Dear colleague,

A vertical plate that etches in still liquid sets the liquid moving, because the dissolved product changes the density next to the surface. For diffusion-limited etching, let Δρ be the density of the liquid at the plate minus that of the bulk. The height-averaged Sherwood number at high Schmidt number is then

Sh = C [g Δρ L³/(μD)]^(1/4), with C = 0.670,

and the local etch rate varies as the distance from the leading edge to the power −1/4. I derive both statements below for a copper plate in ferric chloride and then put numbers in.

1. Premises and conventions

The plate is flat and has height L. The overall reaction is

Cu + 2 FeCl₃ → CuCl₂ + 2 FeCl₂.

I take the product-laden liquid to be denser than the bulk, so Δρ > 0 and the liquid at the plate sinks. The leading edge is therefore the top edge. The coordinate x runs downward from it, and y runs from the plate into the liquid. The velocity components are u along x and v along y. If Δρ were negative, the same equations would hold with x measured upward from the bottom edge and |Δρ| in place of Δρ.

The premises are these.

(a) The flow is steady, laminar, two-dimensional and isothermal. The vessel is wide, and the liquid far from the plate is at rest with density ρ_b.

(b) The viscosity μ is constant. Density is linear in the concentrations, and its variation is kept in the weight of the liquid and dropped elsewhere.

(c) All dissolved species diffuse by Fick's law with the same constant D. Migration in electric fields is left out.

(d) The surface reaction is so fast that the Fe(III) concentration c is zero at the plate. In the bulk c = c_b, and the bulk holds no product.

(e) The liquid does not slip at the plate, and its normal velocity there is zero. The slow recession of the metal is thus left out of the flow problem.

(f) The layers of moving liquid and of changed composition are thin compared with x.

(g) The Schmidt number Sc = μ/(ρ_b D) is large, and the leading term for Sc → ∞ is sought.

2. One variable describes the composition

Let p be the concentration of Cu(II). In a thin layer, diffusion along x is dropped against diffusion along y, so each concentration obeys

u ∂c/∂x + v ∂c/∂y = D ∂²c/∂y².

Two Fe(III) arrive for each Cu(II) that leaves. At y = 0 this means ∂c/∂y = −2 ∂p/∂y.

Consider s = c + 2p − c_b. It obeys the same linear equation, vanishes in the bulk and in the liquid arriving at the leading edge, and has zero gradient at the plate. Multiply its equation by s and integrate over y. Continuity, ∂u/∂x + ∂v/∂y = 0, turns the left side into a total derivative, and integration by parts treats the right side:

d/dx ∫ ½ u s² dy = −D ∫ (∂s/∂y)² dy ≤ 0.

For downward flow, u ≥ 0, the integral on the left cannot be negative. It starts from zero at x = 0 and cannot grow, so it stays zero. Hence s = 0, which gives p = (c_b − c)/2. The same argument gives c_b − c for the concentration of Fe(II).

All compositions therefore follow from one variable,

θ = (c_b − c)/c_b,

with θ = 1 at the plate and θ = 0 in the bulk. Because density is linear in the concentrations, ρ − ρ_b = Δρ θ.

3. The equations of the layer

The bulk is at rest, so its pressure obeys ∂P/∂x = ρ_b g. Across a thin layer the pressure is uniform to leading order, and the same gradient acts inside it. The net driving force per volume is then

ρg − ∂P/∂x = (ρ − ρ_b) g = g Δρ θ.

The layer is governed by

∂u/∂x + ∂v/∂y = 0,
ρ_b (u ∂u/∂x + v ∂u/∂y) = μ ∂²u/∂y² + g Δρ θ,
u ∂θ/∂x + v ∂θ/∂y = D ∂²θ/∂y².

At y = 0 the conditions are u = v = 0 and θ = 1.

4. What a high Schmidt number does

Let ℓ be the thickness scale of the solute layer and U the velocity scale in it. Viscous force balances weight when μU/ℓ² = gΔρ. Convection balances diffusion when U/x = D/ℓ². Eliminating U gives

ℓ(x) = [μDx/(gΔρ)]^(1/4), U = Dx/ℓ².

The ratio of inertia to viscous force inside this layer is

(ρ_b U²/x)/(μU/ℓ²) = ρ_b Uℓ²/(μx) = ρ_b D/μ = 1/Sc.

Inertia therefore drops out of the solute layer as Sc → ∞.

Outside the solute layer θ = 0, and no weight drives the liquid. There the velocity, still of size U, decays over a thickness ℓ_v at which inertia and viscosity balance: ρ_b U/x = μ/ℓ_v². With U/x = D/ℓ² this gives ℓ_v = ℓ Sc^(1/2). The shear in this outer region is of size U/ℓ_v = (U/ℓ) Sc^(−1/2), which vanishes on the scale U/ℓ of the solute layer. The outer condition for the solute layer is therefore

∂u/∂y → 0 as y/ℓ → ∞.

The velocity itself need not vanish there; the outer region brings it to rest.

Premise (f) now takes a definite form. The solute layer is thin when ℓ/x = Ra_x^(−1/4) is small, where Ra_x = gΔρx³/(μD). The outer layer is thin when ℓ_v/x = (Sc²/Ra_x)^(1/4) is small.

5. Similarity form

Satisfy continuity with a stream function ψ, so that u = ∂ψ/∂y and v = −∂ψ/∂x. Then try

η = y/ℓ(x), ψ = D (x/ℓ) f(η), θ = θ(η).

Since ℓ is proportional to x^(1/4), we have ∂η/∂x = −η/(4x) and d(x/ℓ)/dx = 3/(4ℓ). With primes for derivatives in η,

u = (Dx/ℓ²) f′,
v = −(D/ℓ) (¾ f − ¼ η f′).

Insert these in the convective terms:

u ∂θ/∂x = −(D/ℓ²) ¼ η f′θ′,
v ∂θ/∂y = −(D/ℓ²) (¾ fθ′ − ¼ η f′θ′).

The terms with ηf′θ′ cancel in the sum, which leaves −¾ (D/ℓ²) fθ′. The diffusion term is (D/ℓ²) θ″. Hence

θ″ + ¾ fθ′ = 0. (A)

The viscous term is μ ∂²u/∂y² = μ(Dx/ℓ⁴) f‴. By the definition of ℓ this equals gΔρ f‴, so the momentum equation without inertia becomes

f‴ + θ = 0. (B)

The conditions are f(0) = f′(0) = 0, θ(0) = 1, θ(∞) = 0 and f″(∞) = 0. Neither x nor any material parameter is left, so the trial form satisfies the layer equations. What remains is the pure number a = −θ′(0).

6. From the differential equations to one integral equation

Define φ(η) = ¾ ∫₀^η f dη. Equation (A) then reads θ″ = −φ′θ′, and one integration gives

−θ′ = a e^(−φ).

Integrating from η to infinity with θ(∞) = 0 gives

θ(η) = a ∫_η^∞ e^(−φ(s)) ds.

The condition θ(0) = 1 requires a ∫₀^∞ e^(−φ) ds = 1. Next integrate (B) from η to infinity, with f″(∞) = 0, and exchange the order of the two integrals:

f″(η) = ∫_η^∞ θ ds = a ∫_η^∞ (s − η) e^(−φ(s)) ds.

This is positive, so f′ rises from zero at the plate. That confirms u ≥ 0, as used in section 2.

Now φ‴ = ¾ f″, while φ, φ′ and φ″ vanish at η = 0. Three integrations from zero are equivalent to one integral with weight (η − t)²/2, so

φ(η) = ¾ ∫₀^η ½ (η − t)² f″(t) dt = ¾ a ∫₀^∞ K(η, s) e^(−φ(s)) ds.

The kernel is the integral of ½ (η − t)²(s − t) over t from zero to the smaller of η and s. For η ≤ s it equals (4sη³ − η⁴)/24. For η > s the upper limit is s, and the result gains the term (η − s)⁴/24. Both cases are contained in

K(η, s) = [4sη³ − η⁴ + max(η − s, 0)⁴]/24.

The unknown a can be removed by a change of scale. Put η = kz and s = kr. The kernel is of fourth degree in lengths and ds supplies one more factor k, so the prefactor becomes ¾ ak⁵. With φ now regarded as a function of z, define

I₀ = ∫₀^∞ e^(−φ) dz, I₂ = ∫₀^∞ z² e^(−φ) dz.

The condition θ(0) = 1 reads a k I₀ = 1. Choose k so that ¾ ak⁵ = 2/I₂. The equation to solve is then

φ(z) = (2/I₂) ∫₀^∞ K(z, r) e^(−φ(r)) dr, (C)

which contains no free parameter. Combining the two relations for a and k gives

k⁴ = 8I₀/(3I₂), a = [3I₂/(8I₀⁵)]^(1/4).

The choice of k has a simple meaning. For z far beyond the solute layer, ∂²K/∂z² tends to r²/2, so φ″(z) tends to 1. Since ∂²φ/∂η² = ¾ f′, the velocity at the outer edge of the solute layer follows from f′(∞) = 4/(3k²).

7. The number

Equation (C) can be solved by repeated substitution. Start with φ = z²/2 on the right-hand side, compute a new φ, and insert it again. I replaced the integrals by sums over z = 0, 1/2, 1, …, 6, with half weight at z = 0 and full weight at the other points. Eight substitutions give

I₀ = 1.74, I₂ = 2.72, a = 0.503.

Between the seventh and eighth substitutions a changes by a fraction 3 × 10⁻⁷. As a check on the sums, insert the final φ into the two integrals and evaluate them by adaptive quadrature. The resulting a differs from the value above by a fraction 8 × 10⁻⁵.

8. Local and mean etch rate

The molar flux of Fe(III) to the plate is

N(x) = D ∂c/∂y at y = 0, that is N(x) = a D c_b/ℓ(x).

Each mole of copper consumes two moles of Fe(III). With V the molar volume of the metal, the local etch rate is

r(x) = ½ V N(x) = ½ a V D c_b [gΔρ/(μDx)]^(1/4).

This is the stated dependence, r proportional to x^(−1/4). The rate is highest near the top, where the layer of spent liquid is thinnest.

For the mean, carry this law up to the leading edge. The integral of x^(−1/4) from 0 to L is (4/3) L^(3/4), so the singularity at x = 0 is integrable and

mean N = (4/3) N(L).

Define Sh = (mean N) L/(D c_b). Since L/ℓ(L) = [gΔρL³/(μD)]^(1/4),

Sh = (4/3) a [gΔρL³/(μD)]^(1/4) = C [gΔρL³/(μD)]^(1/4),

with C = (4a/3) = 0.670. This is the result stated at the beginning.

Two consequences follow at once. The part of the plate between the top edge and depth x loses the fraction (x/L)^(3/4) of the dissolved metal, so the upper half loses the fraction 0.595. At fixed μ, D and Δρ, the mean rate falls with plate height as L^(−1/4).

9. The density difference in the ferric chloride model

The stoichiometry supplies Δρ if one more premise is added: the mass of water per volume of solution is the same at the plate and in the bulk. By section 2, the total iron concentration is c + (c_b − c) = c_b everywhere. Charge balance gives the chloride concentration as

3c + 2(c_b − c) + 2·½(c_b − c) = 3c_b,

which is also uniform. The density therefore changes by the mass of dissolved copper alone. At the plate p = c_b/2, so

Δρ = ½ M c_b,

where M is the molar mass of copper. This is positive, in accord with the choice of the top edge as leading edge. At fixed μ and D the etch rate then grows as c_b^(5/4): one power comes from the supply of oxidant and the power 1/4 from the flow.

10. Numerical illustration

Take a copper plate of height L = 10 cm, hung vertically in unstirred ferric chloride with c_b = 500 mol/m³. Use g = 9.81 m/s² and an atomic mass of 63.55 amu for copper. The remaining parameters are assumed, so the rates below belong to this model: D = 5 × 10⁻¹⁰ m²/s, μ = 0.0012 kg/(m s), ρ_b = 1050 kg/m³ and V = 7 cm³/mol.

The density difference is Δρ = ½ M c_b = 15.9 kg/m³, a fraction 0.0151 of the assumed bulk density. The two dimensionless groups are

Sc = μ/(ρ_b D) = 2290,
Ra = gΔρL³/(μD) = 2.60 × 10¹¹.

At the bottom edge the scale of the solute layer is ℓ = 0.140 mm, and that of the outer moving layer is ℓ_v = 6.70 mm. Both are less than a tenth of the plate height. The liquid at the outer edge of the solute layer sinks there at (DL/ℓ²) f′(∞) = 2.60 mm/s.

The recession left out in premise (e) can be compared with the diffusion speed D/ℓ. Their ratio is rℓ/D = ½ a V c_b = 8.80 × 10⁻⁴.

The mean Sherwood number is

Sh = C Ra^(1/4) = 479.

It gives a mean Fe(III) flux of Sh D c_b/L = 0.00120 mol/(m² s). Half of this flux, multiplied by V, is the mean etch rate:

mean r = 4.19 nm/s.

The local rate is 4.44 nm/s at a depth of 2.5 cm below the top edge and 3.14 nm/s at the bottom edge. Their ratio, 1.41, is the factor (L/x)^(1/4) by which the upper position etches faster.

The local etch rate falls most steeply near the top edge and drops below the mean rate at a depth of 3.16 cm. The curve shows r(x) for the plate of height L = 10 cm in ferric chloride with c_b = 500 mol/m³, with the other parameters as above, and the horizontal line marks the mean over the whole plate.

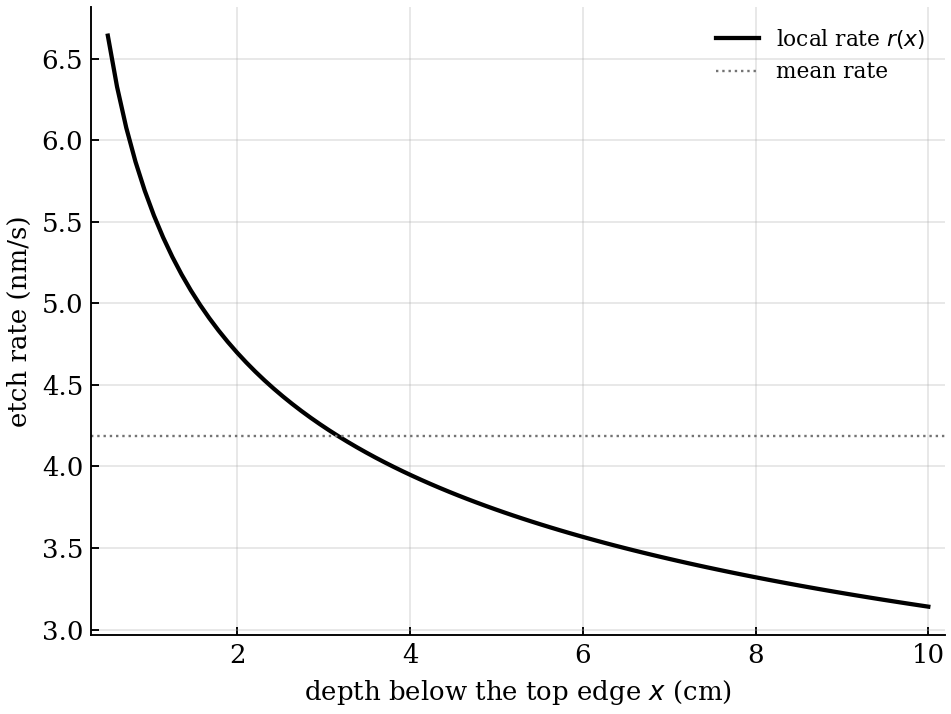

